\section*{Interface traps and the coupling product of a fully depleted film}

In a fully depleted film each gate shifts the threshold of the opposite channel. Write $V_{Tf}$ and $V_{Tb}$ for the front and back thresholds, and $V_{Gf}$ and $V_{Gb}$ for the two gate voltages. If the surface opposite the channel is depleted and neither interface has traps, the two shifts obey
\begin{equation}
P_0=\frac{dV_{Tf}}{dV_{Gb}}\,\frac{dV_{Tb}}{dV_{Gf}}
=\frac{C_{si}^2}{(C_{si}+C_{ox})(C_{si}+C_{box})}.
\label{P0}
\end{equation}
Here $C_{si}$, $C_{ox}$ and $C_{box}$ are the capacitances per area of film, front oxide and buried oxide, each equal to permittivity over thickness. This page drops the words ``no traps'' and follows what happens to (\ref{P0}).

\subsection*{Premises and signs}

The film is p-type with uniform acceptor density $N_A$ and thickness $t$, and the channels are n-type. Source and drain are grounded, so one Fermi level holds throughout the film. The potential $\psi$ is measured from that of neutral film material. The coordinate $x$ runs from the front interface, $x=0$, to the back interface, $x=t$. The substrate acts as an ideal back gate, with no depletion layer of its own.

Threshold means that the surface in question reaches a fixed potential $\varphi_t$. Mobile charge is neglected up to that point. The front threshold is thus the value of $V_{Gf}$ at which $\psi_f=\varphi_t$, and the back threshold is the value of $V_{Gb}$ at which $\psi_b=\varphi_t$. These are two different bias conditions.

With $Q_d=qN_At$ the magnitude of the acceptor charge per area, Poisson's equation gives
\begin{equation}
\psi(x)=\psi_f+(\psi_b-\psi_f)\frac{x}{t}
-\frac{Q_d}{2C_{si}}\,\frac{x}{t}\left(1-\frac{x}{t}\right).
\label{profile}
\end{equation}

\subsection*{Where the assumption enters}

Let $Q_{tf}(\psi_f)$ and $Q_{tb}(\psi_b)$ be the trap charges per area at the two interfaces. Gauss's law at each interface, with the surface fields taken from (\ref{profile}), reads
\begin{equation}
C_{ox}(V_{Gf}-V_{0f}-\psi_f)=C_{si}(\psi_f-\psi_b)+\tfrac12 Q_d-Q_{tf}(\psi_f),
\label{front}
\end{equation}
\begin{equation}
C_{box}(V_{Gb}-V_{0b}-\psi_b)=C_{si}(\psi_b-\psi_f)+\tfrac12 Q_d-Q_{tb}(\psi_b).
\label{back}
\end{equation}
The constants $V_{0f}$ and $V_{0b}$ contain the work-function differences and any fixed interface charge. They drop out on differentiation. Fixed charge therefore moves the thresholds but leaves their slopes alone. What matters for (\ref{P0}) is trap charge that changes with surface potential, and we measure it by
\begin{equation}
C_{tf}=-\frac{dQ_{tf}}{d\psi_f},\qquad C_{tb}=-\frac{dQ_{tb}}{d\psi_b}.
\label{Ct}
\end{equation}
The trap-free derivation sets both of these to zero.

To find their value, take a trap density $D$ per area and energy, constant between energies $E_1$ and $E_2$. Energies are counted from the Fermi level at $\psi=0$. A surface potential $\psi$ lowers every level by $q\psi$, so
\begin{equation}
Q_t=\text{const}-qD\int_{E_1}^{E_2}f(E)\,dE,\qquad
f(E)=\frac{1}{1+e^{(E-q\psi)/kT}}.
\end{equation}
Since $\partial f/\partial\psi=-q\,\partial f/\partial E$, the integral can be done at once:
\begin{equation}
C_t=q^2D\,[f(E_1)-f(E_2)].
\label{Cit}
\end{equation}
The constant differs between donor-like and acceptor-like traps, but the derivative does not. If both edges of the trap band lie $m\,kT$ from the Fermi level, the bracket equals $\tanh(m/2)$, which is 0.987 for $m=5$. From here on the band is taken to be wide enough for the bracket to be set to 1, so that $C_t=q^2D$.

Equation (\ref{Cit}) also assumes that the gate voltages change slowly enough for the traps to stay in equilibrium. If their occupation were frozen, $Q_t$ would be constant, $C_t$ would vanish, and (\ref{P0}) would return.

\subsection*{The slopes with traps}

Start at the front threshold. There $\psi_f$ is held at $\varphi_t$, so $d\psi_f=0$ and the front trap charge cannot change. Differentiating (\ref{front}) and (\ref{back}) gives
\begin{equation}
C_{ox}\,dV_{Tf}=-C_{si}\,d\psi_b,\qquad
C_{box}\,dV_{Gb}=(C_{si}+C_{box}+C_{tb})\,d\psi_b.
\label{diffs}
\end{equation}
Dividing one by the other,
\begin{equation}
\frac{dV_{Tf}}{dV_{Gb}}=-\frac{C_{si}C_{box}}{C_{ox}(C_{si}+C_{box}+C_{tb})}.
\label{sf}
\end{equation}
At the back threshold the roles are exchanged. Now $\psi_b$ is fixed and the front traps respond:
\begin{equation}
\frac{dV_{Tb}}{dV_{Gf}}=-\frac{C_{si}C_{ox}}{C_{box}(C_{si}+C_{ox}+C_{tf})}.
\label{sb}
\end{equation}
Each slope is reduced by the traps at the surface opposite its channel. Traps at the channel's own surface shift the threshold but do not affect the slope.

In the product the oxide prefactors cancel:
\begin{equation}
P=\frac{C_{si}^2}{(C_{si}+C_{ox}+C_{tf})(C_{si}+C_{box}+C_{tb})}.
\label{P}
\end{equation}
Setting $C_{tf}=C_{tb}=0$ recovers (\ref{P0}).

\subsection*{The first correction}

Define the two small parameters
\begin{equation}
u=\frac{C_{tf}}{C_{si}+C_{ox}},\qquad v=\frac{C_{tb}}{C_{si}+C_{box}}.
\end{equation}
Then $P=P_0/[(1+u)(1+v)]$, and to first order in the trap capacitances
\begin{equation}
P\simeq P_0\,(1-u-v).
\label{first}
\end{equation}
The correction is negative. The full relative drop is $\delta=1-P/P_0$, and the first-order estimate $u+v$ exceeds it by
\begin{equation}
u+v-\delta=\frac{u^2+uv+v^2+uv(u+v)}{(1+u)(1+v)}.
\label{rem}
\end{equation}
The right-hand side is positive for positive $u$ and $v$, so $u+v$ is an upper bound on the drop.

\subsection*{Size for our film}

The film is 50 nm thick, the front oxide 5 nm and the buried oxide 400 nm. We treat a model stack with assumed relative permittivities of 12 for the film and 4 for both oxides. The capacitances per area are then
\begin{itemize}
\item film: 2.13 mF\,m$^{-2}$,
\item front oxide: 7.08 mF\,m$^{-2}$,
\item buried oxide: 0.0885 mF\,m$^{-2}$.
\end{itemize}
Without traps, $P_0=0.222$.

Now give both interfaces an assumed trap density of 1000 eV$^{-1}$\,\textmu m$^{-2}$. Each trap capacitance is 0.160 mF\,m$^{-2}$. The front interface contributes $u=0.0174$ and the buried interface $v=0.0724$. The first correction therefore lowers the product by 8.98 \%, to 0.202. The full expression (\ref{P}) gives $P=0.203$, a drop of 8.34 \%.

The buried interface contributes more, although both densities are equal. The ratio is
\begin{equation}
\frac{v}{u}=\frac{C_{si}+C_{ox}}{C_{si}+C_{box}}=4.16,
\end{equation}
because the thin front oxide adds a large capacitance in parallel with the front traps, while the thick buried oxide adds little to the back ones.

The individual slopes show the same thing. The front slope (\ref{sf}) goes from −0.0120 without traps to −0.0112 with them, and the back slope (\ref{sb}) from −18.5 to −18.1.

The next table repeats the calculation for a lower and a higher assumed density, again equal at both interfaces.

\begin{center}
\begin{tabular}{ccc}
$D$ (eV$^{-1}$\,\textmu m$^{-2}$) & first-order drop (\%) & full drop (\%)\\
\hline
100 & 0.898 & 0.891\\
1000 & 8.98 & 8.34\\
10000 & 89.8 & 50.6
\end{tabular}
\end{center}

In the last row the gap between the columns, given by (\ref{rem}), is 39.2 percentage points, and (\ref{P}) should be used in place of (\ref{first}). To keep the drop below 1 \%, it suffices that $u+v$ stays below that value. For equal densities this means $D$ below 111 eV$^{-1}$\,\textmu m$^{-2}$.

Trap density $D$, equal at both interfaces, is varied in the figure, which shows the first-order and the full drop of the product for film, front oxide and buried oxide held at 50 nm, 5 nm and 400 nm, with relative permittivities of 12 for the film and 4 for the oxides. The two curves leave the origin together; the first-order estimate continues as a straight line, while the full drop bends away below it and the gap widens with $D$.

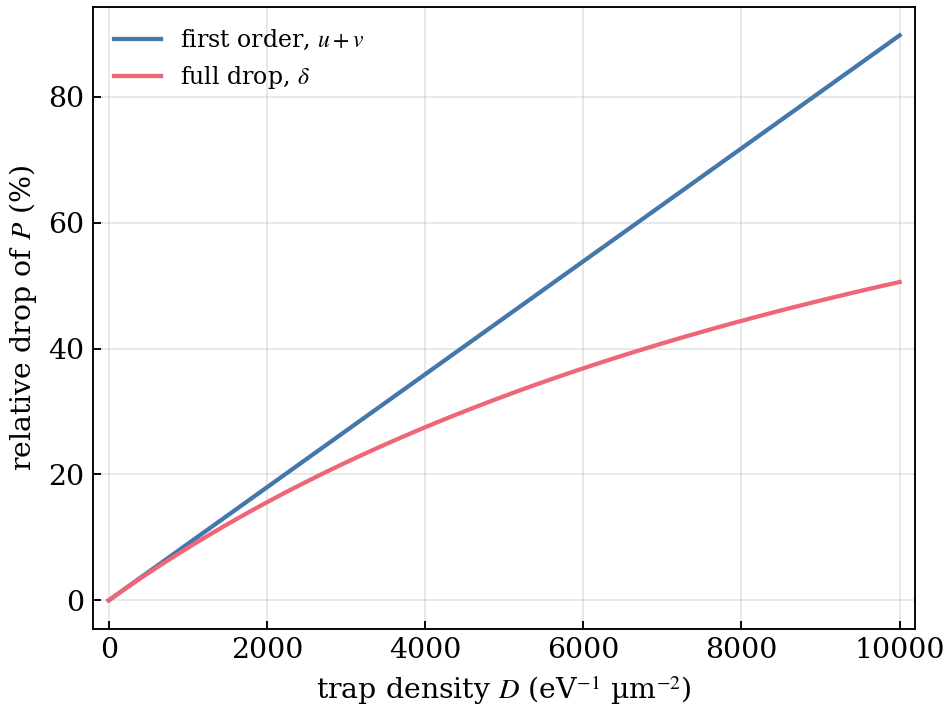

\subsection*{Is the opposite surface depleted?}

Both forms of the product need this premise, so we check it for the model. Assume $\varphi_t=0.8$ V and an acceptor density per area $N_At=5000$ \textmu m$^{-2}$. At the front threshold with $\psi_b=0$, (\ref{profile}) factorises:
\begin{equation}
\psi(x)=\left(1-\frac{x}{t}\right)\left(\varphi_t-\frac{Q_d}{2C_{si}}\frac{x}{t}\right).
\end{equation}
This is positive inside the film if $Q_d/(2C_{si})<\varphi_t$. Here the left side is 0.188 V, so the condition holds. Raising $\psi_b$ adds the positive term $\psi_b x/t$, and the film stays depleted for $0<\psi_b<\varphi_t$. The mirror image holds at the back threshold.

This range also gives a picture of what the traps do. Let $D$ be constant over the whole range, and let $\psi_b$ run from 0 to $\varphi_t$ at the front threshold. By (\ref{diffs}), $V_{Tf}$ falls by $\varphi_tC_{si}/C_{ox}=0.240$ V, with or without traps. The back-gate interval needed for this fall grows from 20 V to 21.4 V at the density of 1000 eV$^{-1}$\,\textmu m$^{-2}$. The traps stretch the gate-voltage axis and leave the total threshold shift unchanged.

\subsection*{What remains of the upper limit}

For finite positive capacitances, each factor in the denominator of (\ref{P}) exceeds $C_{si}$, so $P<1$. The product tends to 1 exactly when both
\begin{equation}
\frac{C_{ox}+C_{tf}}{C_{si}}\to0\quad\text{and}\quad\frac{C_{box}+C_{tb}}{C_{si}}\to0 .
\end{equation}
Without traps there are two routes to this limit: thin the film at fixed oxides, or thicken both oxides at fixed film. With traps of fixed density the first route still leads to 1. The second ends at
\begin{equation}
P\to\frac{C_{si}^2}{(C_{si}+C_{tf})(C_{si}+C_{tb})},
\label{thick}
\end{equation}
which is 0.865 for our film at 1000 eV$^{-1}$\,\textmu m$^{-2}$.

\subsection*{Reading traps from the slopes}

The product gives one relation between two unknown trap capacitances. The separate slopes give both. Solving (\ref{sf}) and (\ref{sb}),
\begin{equation}
C_{tb}=\frac{C_{si}C_{box}}{C_{ox}\,|dV_{Tf}/dV_{Gb}|}-C_{si}-C_{box},
\end{equation}
\begin{equation}
C_{tf}=\frac{C_{si}C_{ox}}{C_{box}\,|dV_{Tb}/dV_{Gf}|}-C_{si}-C_{ox}.
\end{equation}
The front threshold thus reports on the buried interface, and the back threshold on the front interface.